\section*{Sidewall slope caused by bulk absorption}

Absorption lowers the dose with depth, so a resist edge moves towards the bright part of the image and the wall tilts.

\subsection*{General statement}

The resist fills $0\le z\le D$, with $z$ pointing down. Assume a dose $I(x)\,e^{-\alpha z}$ with constant $\alpha>0$ (no bleaching) and no diffusion. Development removes this positive resist wherever the dose reaches a threshold $I_{\mathrm{th}}$. Take a line symmetric about $x=0$, with an edge $x_e(z)>0$ at every depth and $dI/dx>0$ there. The edge obeys
\begin{equation}
\ln I(x_e)-\alpha z=\ln I_{\mathrm{th}} .
\end{equation}
Define the image log-slope (ILS) as $S(z)=|d\ln I/dx|$ at $x_e(z)$. Differentiation gives $S\,dx_e/dz=\alpha$, so the wall angle $\theta$ from the horizontal satisfies
\begin{equation}\label{eq:slope}
\tan\theta=\frac{dz}{dx_e}=\frac{S}{\alpha}.
\end{equation}
The linewidth $w=2x_e$ grows from top to bottom by
\begin{equation}\label{eq:width}
\Delta w=w(D)-w(0)=2\alpha\int_0^D\frac{dz}{S(z)},
\end{equation}
which equals $2\alpha D/S$ for constant $S$.

\subsection*{Two-wave model}

Two plane waves are the fewest that form a fringe. Let them be coherent, equally strong and polarised along $y$, with vacuum wavelength $\lambda$, transverse wavenumbers $\pm\pi/p$ and time factor $e^{-i\omega t}$. Resist and substrate share the complex index $n+i\kappa$, so the substrate reflects nothing. With $x=0$ on a dark fringe, the field in the resist is
\begin{equation}
E_y\propto\sin\frac{\pi x}{p}\,e^{ik_z z},\qquad
k_z=\frac{2\pi}{\lambda}\sqrt{(n+i\kappa)^2-\Bigl(\frac{\lambda}{2p}\Bigr)^2},
\end{equation}
where $\operatorname{Im}k_z>0$. The dose, proportional to $|E_y|^2$, has the assumed form, with pitch $p$:
\begin{equation}
I(x)=I_0\sin^2\frac{\pi x}{p},\qquad \alpha=2\operatorname{Im}k_z .
\end{equation}
Write $u(z)=(I_{\mathrm{th}}/I_0)\,e^{\alpha z}$. The spaces open down to the substrate if $u(D)<1$. The threshold condition $\sin^2(\pi x_e/p)=u$ then gives
\begin{equation}\label{eq:model}
w(z)=\frac{2p}{\pi}\arcsin\sqrt{u},\qquad
\frac{dx_e}{dz}=\frac{\alpha p}{2\pi}\sqrt{\frac{u}{1-u}} .
\end{equation}
The log-slope, taken directly from the image, is
\begin{equation}
S=\frac{2\pi}{p}\cot\frac{\pi x_e}{p}=\frac{2\pi}{p}\sqrt{\frac{1-u}{u}} .
\end{equation}
Hence $S\,dx_e/dz=\alpha$, which reproduces Eq.~\eqref{eq:slope} at every depth. Since $u$ rises with $z$, $S$ falls, and the wall is least steep at its foot.

\subsection*{Numbers for a dyed i-line resist}

Take $\lambda=365$~nm and $D=1000$~nm, with the assumed model parameters $n=1.7$, $\kappa=0.015$ and $p=1000$~nm. Then $\alpha=0.519~\mu\mathrm{m}^{-1}$. Choose the dose that makes lines and spaces equal at mid-depth, $u(D/2)=1/2$. This requires $I_{\mathrm{th}}/I_0=0.386$ and gives $u(D)=0.648$, so the spaces open.

\begin{center}
\begin{tabular}{lcccc}
\hline
Depth & $w$ (nm) & $S$ ($\mu\mathrm{m}^{-1}$) & $\theta$ (degrees) & $2\alpha D/S$ (nm)\\
\hline
$0$ & 426.5 & 7.93 & 86.3 & 131.0\\
$D/2$ & 500.0 & 6.28 & 85.3 & 165.3\\
$D$ & 595.8 & 4.63 & 83.6 & 224.5\\
\hline
\end{tabular}
\end{center}

Equation~\eqref{eq:model} gives $\Delta w=169.3$~nm for this model. The constant-ILS values at top and bottom (last column) bracket it, because the integrand of Eq.~\eqref{eq:width} increases with depth. That integrand is also convex,
\begin{equation}
\frac{d^2}{dz^2}\frac{1}{S}=\frac{\alpha^2(1+2u)}{4(1-u)^2S}>0,
\end{equation}
so its mean exceeds its midpoint value. The constant-ILS formula with the mid-depth slope therefore underestimates $\Delta w$, here by 2.3\%.

The top and bottom estimates spread apart on either side of the full $\Delta w$ as absorption grows, while the mid-depth estimate stays close to it but always below. The curves show $\Delta w$ and the three values of $2\alpha D/S$ against $\kappa$ for $\lambda=365$~nm, $D=1000$~nm, $n=1.7$ and $p=1000$~nm, with the dose reset at each $\kappa$ to keep $u(D/2)=1/2$.

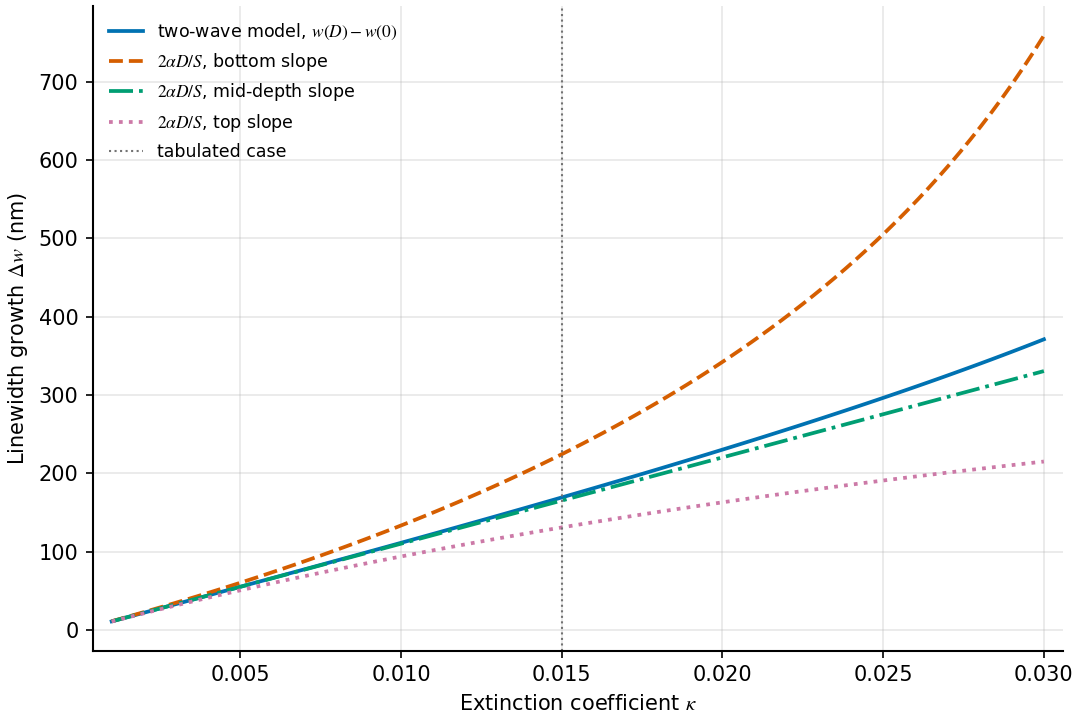

